# Appendix: Adhesion limit for lateral collapse of elastomer lines

## Premises and conventions

Two parallel lines of rectangular section stand side by side on a common base. Each has width $b$ and height $h$, and the gap between their facing side walls is $g$. The height coordinate $y$ runs from the base, $y=0$, to the top, $y=h$. All energies are given per unit length along the lines. The derivation uses the following premises.

1. The material is linear elastic and isotropic, with Young's modulus $E$ and Poisson ratio $\nu$. The lines are long, so the strain along them is zero.
2. The base is rigid. A line has neither displacement nor rotation at $y=0$.
3. The lines are slender and their slopes are small. Bending energy is kept first; shear of the free parts is added in a later section.
4. In the stuck state the facing walls are joined from $y=l$ to the top. The part below, of length $l$, is free.
5. Separating a unit area of joined interface costs the work of adhesion $W>0$. This area is counted once for the two faces. Faces that are not joined do not attract each other.
6. No other load acts: the lines are either dry or fully immersed, so no liquid meniscus pulls on them, and their weight is left out.

The question is for which heights a stuck state can persist under these premises.

## Bending stiffness of a long line

Let $\sigma_y$ be the stress along the height and $\sigma_z$ the stress along the line. The stress across the width is zero in bending. Zero strain along the line requires $\sigma_z=\nu\sigma_y$, and therefore

$$
\varepsilon_y=\frac{\sigma_y-\nu\sigma_z}{E}=\frac{1-\nu^2}{E}\,\sigma_y ,
\qquad
\sigma_y=E'\varepsilon_y,\qquad E'=\frac{E}{1-\nu^2}.
$$

If the centreline has the sideways deflection $w(y)$, the strain at distance $x$ from it has magnitude $|x\,w''|$. Integration of $\tfrac12E'\varepsilon_y^2$ over the width gives the bending energy per unit height,

$$
\frac12E'w''^2\int_{-b/2}^{b/2}x^2\,dx=\frac12Dw''^2,
\qquad D=\frac{E'b^3}{12}.
$$

## Why the two lines share the gap equally

Count both deflections positive in the direction from line 1 to line 2. Write them as a common part $c$ and an opposing part $d$:

$$
w_1=c+d,\qquad w_2=c-d .
$$

The gap closes by $w_1-w_2=2d$. Joined faces therefore have $d=g/2$ for $l\le y\le h$, whatever $c$ is. The sum of the two bending energies is

$$
\frac D2\int_0^h\left(w_1''^2+w_2''^2\right)dy
= D\int_0^h\left(c''^2+d''^2\right)dy ,
$$

because the cross terms cancel. The common part adds a non-negative energy. If the joint also prevents the faces from sliding over each other, bending of the joined part costs additional non-negative energy. Both contributions vanish for $c=0$, which satisfies the conditions at the base. The minimum therefore has $c=0$: each line moves by $g/2$ towards the other, and the joined part stands upright and straight.

## Shape and energy of the free parts

It remains to minimise $D\int_0^l d''^2\,dy$. The base gives $d(0)=d'(0)=0$. At the edge of the joint $d(l)=g/2$. The slope must also be continuous there, since a kink would have infinite bending energy, so $d'(l)=0$.

Let $\eta$ be a variation that respects these four conditions. Then $\eta$ and $\eta'$ vanish at both ends, and two integrations by parts give

$$
\int_0^l d''\eta''\,dy=\int_0^l d''''\eta\,dy .
$$

A shape with $d''''=0$ makes this zero. The energy of $d+\eta$ then exceeds that of $d$ by $D\int_0^l\eta''^2dy\ge0$, so this shape is the minimum. The cubic that satisfies the four end conditions is

$$
d(y)=\frac g2\left[3\left(\frac yl\right)^2-2\left(\frac yl\right)^3\right].
$$

Its slope,

$$
d'(y)=\frac{3g\,y(l-y)}{l^3},
$$

is non-negative on the free part. Hence $d$ does not exceed $g/2$, and the walls do not penetrate each other. The largest slope lies at $y=l/2$ and equals $3g/(4l)$.

The second derivative is

$$
d''(y)=\frac{3g}{l^2}\left(1-\frac{2y}{l}\right).
$$

With $\int_0^l(1-2y/l)^2dy=l/3$, the elastic energy of both lines becomes

$$
U(l)=D\,\frac{9g^2}{l^4}\,\frac l3
=\frac{3Dg^2}{l^3}
=\frac{E'b^3g^2}{4l^3}.
$$

## Equilibrium of the joint

Take the two upright, separate lines as the zero of energy. The joined height is $h-l$, so the stuck pair has the energy

$$
\Pi(l)=\frac{E'b^3g^2}{4l^3}-W(h-l),\qquad 0<l<h .
$$

Its derivative is

$$
\frac{d\Pi}{dl}=W-\frac{3E'b^3g^2}{4l^4}.
$$

A longer free part costs adhesion energy and releases elastic energy. The two balance at the free length

$$
\boxed{\,l_*=\left(\frac{3E'b^3g^2}{4W}\right)^{1/4}\,}
$$

The second derivative,

$$
\frac{d^2\Pi}{dl^2}=\frac{3E'b^3g^2}{l^5}>0,
$$

shows that this equilibrium is a minimum.

The same balance can be read at the edge of the joint. There $d''(l)=-3g/l^2$, and

$$
D\,d''(l)^2=\frac{E'b^3}{12}\,\frac{9g^2}{l^4}
=\frac{3E'b^3g^2}{4l^4}=-\frac{dU}{dl}.
$$

At equilibrium the edge curvature thus has the magnitude $\sqrt{W/D}$, which does not depend on the gap.

## The height criterion

**Case $h>l_*$.** The minimum lies inside the interval $0<l<h$. A joint of height $h-l_*$ is in equilibrium and resists small changes of its length. The lines can remain stuck.

**Case $h\le l_*$.** For every $l<h$ the derivative $d\Pi/dl$ is negative. Any joint lowers its energy by peeling upwards, until $l$ reaches $h$ and the joined area is zero. The lines then touch at most along their top edges. By premise 5 such a contact has no adhesion energy. Replacing $d$ by $(1-\epsilon)d$, with small positive $\epsilon$, opens the gap and multiplies the elastic energy by $(1-\epsilon)^2<1$. The lines therefore spring apart.

Under the stated premises, a stuck state persists if and only if

$$
h>l_* .
$$

For a given height, this can be turned into a condition on the gap. Solving $h\le l_*$ for $g$ shows that the lines release themselves if

$$
g\ge 2h^2\sqrt{\frac{W}{3E'b^3}} .
$$

For equal lines and gaps, $g=b$, the limiting aspect ratio is

$$
\frac{l_*}{b}=\left(\frac{3E'b}{4W}\right)^{1/4}.
$$

At fixed $E'$ and $W$ it falls as the pattern is made finer.

## Remaining stuck and having the lower energy

The criterion concerns persistence. Whether the stuck state also has less energy than the upright state is a separate question. At equilibrium $E'b^3g^2/4=Wl_*^4/3$, so

$$
\Pi(l_*)=\frac{Wl_*}{3}-W(h-l_*)
=W\left(\frac{4l_*}{3}-h\right).
$$

The stuck state has the lower energy if $h>4l_*/3$. For $l_*<h<4l_*/3$ it has the higher energy and is nevertheless a local minimum.

The upright state is a local minimum as well. Before the faces touch, a small deflection costs bending energy and gains no adhesion energy. A pair with $h>l_*$ therefore needs an outside cause to bring its walls together, and the criterion tells whether it stays closed once that cause is gone.

## What slenderness requires

Two ratios must be small: $b/l_*$ for slender free parts, and the largest slope $3g/(4l_*)$ for the linear bending theory. Their product follows from the expression for $l_*$:

$$
\frac{b}{l_*}\,\frac{3g}{4l_*}=\sqrt{\frac{3W}{4E'b}} .
$$

The gap has dropped out. Widening the gap makes the free part more slender but steeper. Both ratios can be small together only if $W\ll E'b$.

The effect of shear in the free parts can be calculated. Let $F$ be the sideways force at the upper end of one free part. It is constant along that part, and the bending moment is $m(y)=M_0-Fy$. The section at the base does not rotate; the section at the edge of the joint is assumed not to rotate either, so shear deformation of the joined part is left out. Hence $\int_0^l m\,dy=0$ and $M_0=Fl/2$.

The bending stress varies linearly across the width. Equilibrium along $y$, with traction-free side walls, then gives the parabolic shear stress

$$
\tau(x)=\frac{3F}{2b}\left(1-\frac{4x^2}{b^2}\right).
$$

With the shear modulus $G=E/[2(1+\nu)]$, the shear energy per unit height is

$$
\int_{-b/2}^{b/2}\frac{\tau^2}{2G}\,dx=\frac{3F^2}{5Gb}.
$$

The energy of one free part, written as a function of the force, is therefore

$$
\int_0^l\frac{m^2}{2D}\,dy+\frac{3F^2l}{5Gb}
=\frac{F^2l^3}{2E'b^3}+\frac{3F^2l}{5Gb}.
$$

By Castigliano's theorem for linear elastic bodies, its derivative with respect to $F$ is the deflection $g/2$:

$$
\frac g2=F\,\frac{l^3+q^2l}{E'b^3},
\qquad
q^2=\frac{6E'b^2}{5G}=\frac{12\,b^2}{5(1-\nu)} .
$$

The last step uses $E'/G=2/(1-\nu)$. Each line stores $\tfrac12F\cdot\tfrac g2$, so the pair stores

$$
U_s(l)=\frac{Fg}{2}=\frac{E'b^3g^2}{4(l^3+q^2l)} .
$$

Setting $-dU_s/dl=W$ and expressing $W$ through $l_*$ gives the equation for the free length $l_s$ with shear:

$$
l_*^4\,(3l_s^2+q^2)=3\,l_s^2\,(l_s^2+q^2)^2 .
$$

The energy release $-dU_s/dl$ is proportional to $(3l^2+q^2)/(l^3+q^2l)^2$. The sign of its derivative is that of

$$
6l(l^3+q^2l)-2(3l^2+q^2)^2=-12l^4-6q^2l^2-2q^4<0 ,
$$

so the release falls steadily with $l$ and the solution is unique and stable. At equal $l$ the release is smaller than without shear, because

$$
l^2(3l^2+q^2)<3(l^2+q^2)^2 .
$$

Hence $l_s<l_*$: shear in the free parts lowers the height limit.

For small $t=q^2/l_*^2$, put $l_s=l_*(1+at)$. The terms of first order in the equation for $l_s$ give $6a+1=18a+6$, so $a=-5/12$, and

$$
l_s\simeq l_*-\frac{b^2}{(1-\nu)\,l_*}.
$$

The bending result is thus the limit of $l_s$ for $b^2/[(1-\nu)l_*^2]\to0$.

## Numerical illustration

Consider a model pair of PDMS lines with $E=$ 2 MPa, $b=$ 1 µm, $g=$ 2 µm and $h=$ 12 µm. The lines are fully immersed in a rinse liquid. The Poisson ratio is assumed to be $\nu=$ 0.5, and the work of adhesion of the faces in the liquid is assumed to be $W=$ 0.001 J/m².

The plane-strain modulus is $E'=$ 2.67 MPa. The bending result gives

$$
l_*=\left(\frac{3E'b^3g^2}{4W}\right)^{1/4}
$$

with the value 9.46 µm. The largest slope is 0.159, and $b/l_*$ is 0.106. With shear in the free parts included, the free length is 9.25 µm, a reduction of 2.2 percent.

The height of 12 µm exceeds the limit, so this model pair can remain stuck, with a joint 2.54 µm high in the bending result. It lies below $4l_*/3=$ 12.6 µm, so the stuck state has more energy than the upright one. The difference is 6.1 × 10⁻¹⁰ J per metre of line length. Lines of the same width and gap release themselves in the bending model if their height is at most 9.46 µm.

How tall may the lines be before they can remain stuck, and before the stuck state also has the lower energy, if the gap is changed? The plot shows the two bending limits, $h=l_*$ and $h=4l_*/3$, against $g$, with $b=$ 1 µm, $E=$ 2 MPa, $\nu=$ 0.5 and $W=$ 0.001 J/m² held fixed. Below the lower curve the lines spring apart, between the curves a stuck state persists with more energy than the upright one, as for the model pair, and above the upper curve the stuck state has the lower energy.

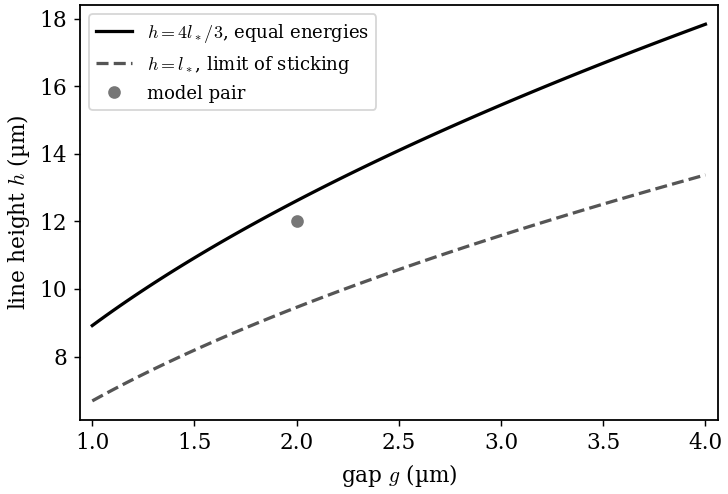

